# The transverse spin sum rule: limits and scales

**Student:** A magnon and a Kohn–Sham spin flip have different energies. Why should their spectra enclose the same area?

**Lecturer:** Because the area is a commutator. Take electrons in a volume $V$ at zero temperature, in a collinear ground state $|0\rangle$ with mean spin density $M=n_\uparrow-n_\downarrow>0$. Measure spin in units of $\hbar$, with $s^\pm=s^x\pm is^y$, $S^-_{\mathbf q}=\sum_j s^-_je^{i\mathbf q\cdot\mathbf r_j}$ and $S^+_{\mathbf q}=(S^-_{\mathbf q})^\dagger$. With $E=\hbar\omega$ and excitation energies $E_\nu$, define $\chi\equiv\chi^{+-}$ by

$$\chi(\mathbf q,E)=\frac1V\sum_\nu\left[\frac{|\langle\nu|S^-_{\mathbf q}|0\rangle|^2}{E_\nu-E-i0}+\frac{|\langle\nu|S^+_{\mathbf q}|0\rangle|^2}{E_\nu+E+i0}\right].$$

The second term gives negative weight at negative frequencies. Integrating and using completeness,

$$\frac1\pi\int_{-\infty}^{\infty}\operatorname{Im}\chi\,dE=\frac{\langle[S^+_{\mathbf q},S^-_{\mathbf q}]\rangle}{V}=\frac{2\langle S_z\rangle}{V}=M.\tag{1}$$

The phases cancel in the commutator, so $\mathbf q$ drops out. The Kohn–Sham determinant has the same $M$ by construction, so its response $\chi_0$ obeys (1) too.

**Student:** So at $q=0$ the magnon exhausts both?

**Lecturer:** It exhausts the interacting one. Assume no applied field and no spin–orbit coupling, so that the Hamiltonian commutes with the total spin, and let $|0\rangle$ have the largest $S_z$ of its multiplet. Then $S^+_0$ annihilates it, $S^-_0|0\rangle$ is degenerate with it, and $\chi(0,E)=-M/(E+i0)$.

For $\chi_0$, take a homogeneous model with band $\epsilon_k=\hbar^2k^2/2m^*$, the down-spin band raised by $\Delta$, and occupations $f$:

$$\chi_0=\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k\uparrow}-f_{\mathbf k+\mathbf q\downarrow}}{\Delta+\epsilon_{\mathbf k+\mathbf q}-\epsilon_{\mathbf k}-E-i0}.\tag{2}$$

At $q=0$ this is $M/(\Delta-E-i0)$, with all the weight at $\Delta$. Let the exchange-correlation field follow the local magnetisation direction instantaneously. Its transverse part is then $\Delta/M$ times the transverse spin density, so

$$\chi^{-1}=\chi_0^{-1}-\Delta/M,\tag{3}$$

which moves the pole to zero.

**Student:** That kernel is an approximation. Couldn't it spoil the area?

**Lecturer:** At large $E$, $\chi_0\to-M/E$, and a constant added to the inverse leaves this term unchanged. Assume a stable state, with no pole of $\chi$ in the upper half-plane. Closing the contour there returns (1).

## Dimensions and small wave vectors

**Student:** Then the rule says nothing about where the weight sits.

**Lecturer:** For that, count the scales. Let $k_F$ and $E_F=\epsilon_{k_F}$ belong to the majority band. Since $\chi$ is a density per energy,

$$\chi=\frac{M}{E_F}\,\Phi\!\left(\frac{E}{E_F},Q,\delta\right),\qquad Q=\frac q{k_F},\quad\delta=\frac\Delta{E_F}.$$

The minority Fermi energy is $rE_F$ with $r=\max(1-\delta,0)$, so $n_\downarrow/n_\uparrow=r^{3/2}$. The first crossover, from partial to full polarisation, is at $\delta=1$.

For $Q\ll\min(1,\delta)$, expand (2) near $E=0$, writing $y=\Delta-E$. The average of $(\hbar^2\mathbf k\cdot\mathbf q/m^*)^2$ over either Fermi sphere is $\tfrac45\epsilon_q$ times its Fermi energy, so to order $Q^2$

$$\frac{\chi_0}{M}=\frac1y-\frac{a\,\epsilon_q}{y^2}+\frac{b\,\epsilon_qE_F}{y^3},\qquad a=\frac{1+r^{3/2}}{1-r^{3/2}},\quad b=\frac45\,\frac{1-r^{5/2}}{1-r^{3/2}}.$$

The magnon energy $E_q$ solves $\chi_0=M/\Delta$. Near it, $\chi\simeq ZM/(E_q-E)$, where $Z=M/(\Delta^2\,\partial_E\chi_0)$ is the magnon's share of (1). To the same order,

$$E_q=Dq^2,\qquad D=\frac{\hbar^2}{2m^*}\left(a-\frac b\delta\right),\qquad Z=1-\frac{bQ^2}{\delta^2}.$$

**Student:** But $a$ diverges as $\delta\to0$. Does a weak magnet become infinitely stiff?

**Lecturer:** No, $b/\delta$ cancels the divergence. Over the common denominator $1-r^{3/2}=\tfrac32\delta-\tfrac38\delta^2+\dots$, the numerator of $a-b/\delta$ is $\delta^2/8+\delta^3/32+\dots$. Hence

$$D=\frac{\hbar^2}{2m^*}\,\frac{\delta}{12}\left(1+\frac\delta2+\dots\right),\qquad 1-Z=\frac{4Q^2}{3\delta^2}\left(1-\frac\delta2+\dots\right).$$

The magnon softens, and it loses weight on the shrinking scale $Q\sim\delta$. For $\delta\ge1$, instead, $a=1$ and $b=4/5$. Then $2m^*D/\hbar^2=1-4/(5\delta)$ rises from $1/5$ towards 1, and $1-Z$ falls as $\delta^{-2}$.

## Through the crossover

**Student:** An expansion in $Q$ can't tell you whether the magnon survives.

**Lecturer:** Then take $\delta\ge1$ and keep $Q$ arbitrary. With $v_F=\hbar k_F/m^*$, define

$$\lambda=\frac{\hbar v_Fq}{\Delta}=\frac{2Q}{\delta},\qquad z=\frac{\Delta+\epsilon_q-E}{2QE_F}.$$

Slicing the Fermi sphere perpendicular to $\mathbf q$ gives $\Delta\chi_0/M=g(z)/\lambda$, with

$$g(z)=\frac34\int_{-1}^1\frac{1-u^2}{z+u}\,du=\frac34\left[2z+(1-z^2)\ln\frac{z+1}{z-1}\right].$$

The spin-flip continuum occupies $|z|<1$, and a pole needs $g(z)=\lambda$. Off the real axis $g$ has a nonzero imaginary part, and for $z<-1$ it is negative. For $z>1$ it falls monotonically from $3/2$ to zero. So there is one pole for $\lambda<3/2$, and it meets the continuum at

$$Q_c=\frac{3\delta}{4},\qquad E_c=\frac{\delta(9\delta-8)}{16}E_F.$$

This energy lies $\Delta/20$ below $Dq_c^2$, where $q_c=k_FQ_c$.

The weight is $Z=-\lambda^2/g'(z)=-\lambda^2\,dz/d\lambda$, a function of the single variable $\lambda$. Inverting $g=1/z+1/(5z^3)+3/(35z^5)+\dots$ gives $z=1/\lambda+\lambda/5+\lambda^3/175+\dots$, and therefore

$$\frac{E_q}{E_F}=\left(1-\frac4{5\delta}\right)Q^2-\frac{16Q^4}{175\,\delta^3}+\dots,\qquad Z=1-\frac{\lambda^2}{5}-\frac{3\lambda^4}{175}+\dots$$

At the other end, $g'=3-\tfrac32z\ln[(z+1)/(z-1)]$ diverges as $z\to1$, so

$$Z\simeq\frac{3}{2\ln[2/(z-1)]-4}\to0.$$

Solving $Z=1/2$ with the full $g$ puts the half-weight point at $q/q_c=$ 0.914.

**Student:** Beyond $q_c$ there is no pole. Where has your area gone?

**Lecturer:** Into the continuum. By (3), its share is

$$C=\frac34\int_{-1}^1\frac{(1-z^2)\,dz}{|1-g(z-i0)/\lambda|^2},\tag{4}$$

and $Z+C=1$. For $\lambda\gg1$ the integrand is the Kohn–Sham parabola times $1+2\operatorname{Re}g/\lambda+\dots$. Since $\operatorname{Re}g$ is odd in $z$, this correction moves weight without changing the area.

To see how far, use the parabola's centre $\Delta+\epsilon_q$. At large $E$ it gives $\chi_0^{-1}=-(E-\Delta-\epsilon_q)/M+O(1/E)$, and (3) removes the $\Delta$. The centroid therefore drops by $\Delta$ at every $q$. The continuum is $2\lambda\Delta$ wide, so the relative shift vanishes as $1/(2\lambda)$.

The magnon keeps more than half of the area up to $q/q_c=$ 0.914, then loses the rest steeply to the continuum, which holds all of it beyond $q_c$. The curves show $C$ from (4) and $Z=1-C$, and they are the same for every $\delta\ge1$ because $\lambda=3q/(2q_c)$. The expansion $1-\lambda^2/5$ follows $Z$ at small $q$ but misses its collapse at $q_c$.

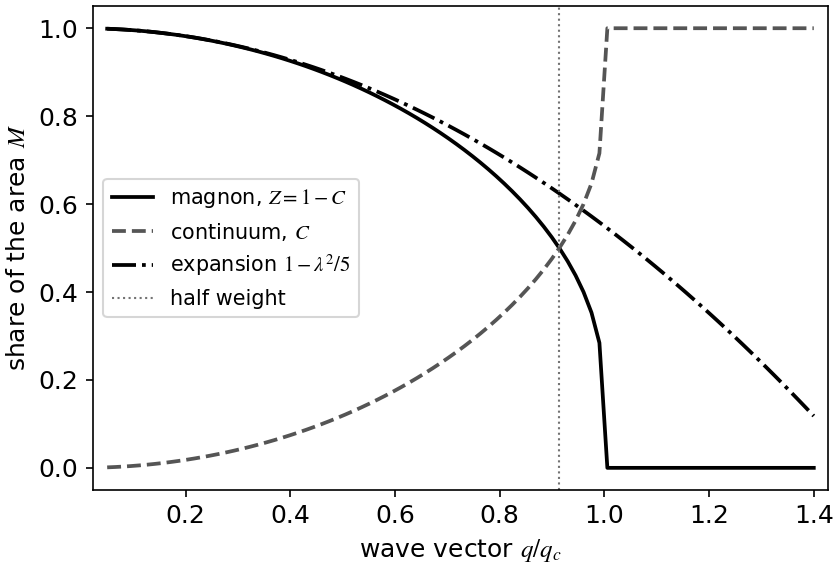

## Numbers for nickel's moment

**Student:** What does this give for fcc Ni with 0.6 $\mu_B$ per atom?

**Lecturer:** Counting one $\mu_B$ per unpaired spin, the area (1) is 0.600 per atom at every $q$. The compiled spin moment of 0.57 $\mu_B$ (Ekholm 2018) would make it 0.57. Neither statement needs a band model.

To divide the area, keep 0.6 $\mu_B$ and assume a cube edge of 0.35 nm with four atoms per cube, $m^*=$ 10 $m_e$ and $\Delta=$ 1 eV. What follows belongs to this model.

The spin density is $M=$ 56.0 nm⁻³. Full polarisation gives $k_F=(6\pi^2M)^{1/3}=$ 14.9 nm⁻¹ and $E_F=$ 0.847 eV. Thus $\delta=$ 1.18, which exceeds 1 as required. Then $D=$ 1.23 meV nm², $q_c=$ 13.2 nm⁻¹ and $E_c=$ 164 meV. In the table, $Z$ comes from the residue and $C$ independently from (4).

| $q/q_c$ | $q$ (nm⁻¹) | $E_q$ (meV) | $Z$ | $C$ |
|---|---|---|---|---|
| 1/4 | 3.30 | 13.3 | 0.972 | 0.028 |
| 1/2 | 6.60 | 51.6 | 0.881 | 0.119 |
| 3/4 | 9.90 | 109 | 0.707 | 0.293 |
| 2 | 26.4 | no pole | 0 | 1.000 |

**Student:** And if I change your assumed parameters?

**Lecturer:** While $\delta\ge1$, the last two columns stay fixed, because $\lambda=3q/(2q_c)$. The wave vectors scale as $q_c\propto m^*\Delta\,M^{-1/3}$. At fixed $m^*$, $\Delta$ and cube edge, $\delta\propto M^{-2/3}$, so the model reaches $\delta=1$ at 0.770 $\mu_B$ per atom. Above that moment the minority band fills, and the area remains $n_\uparrow-n_\downarrow$.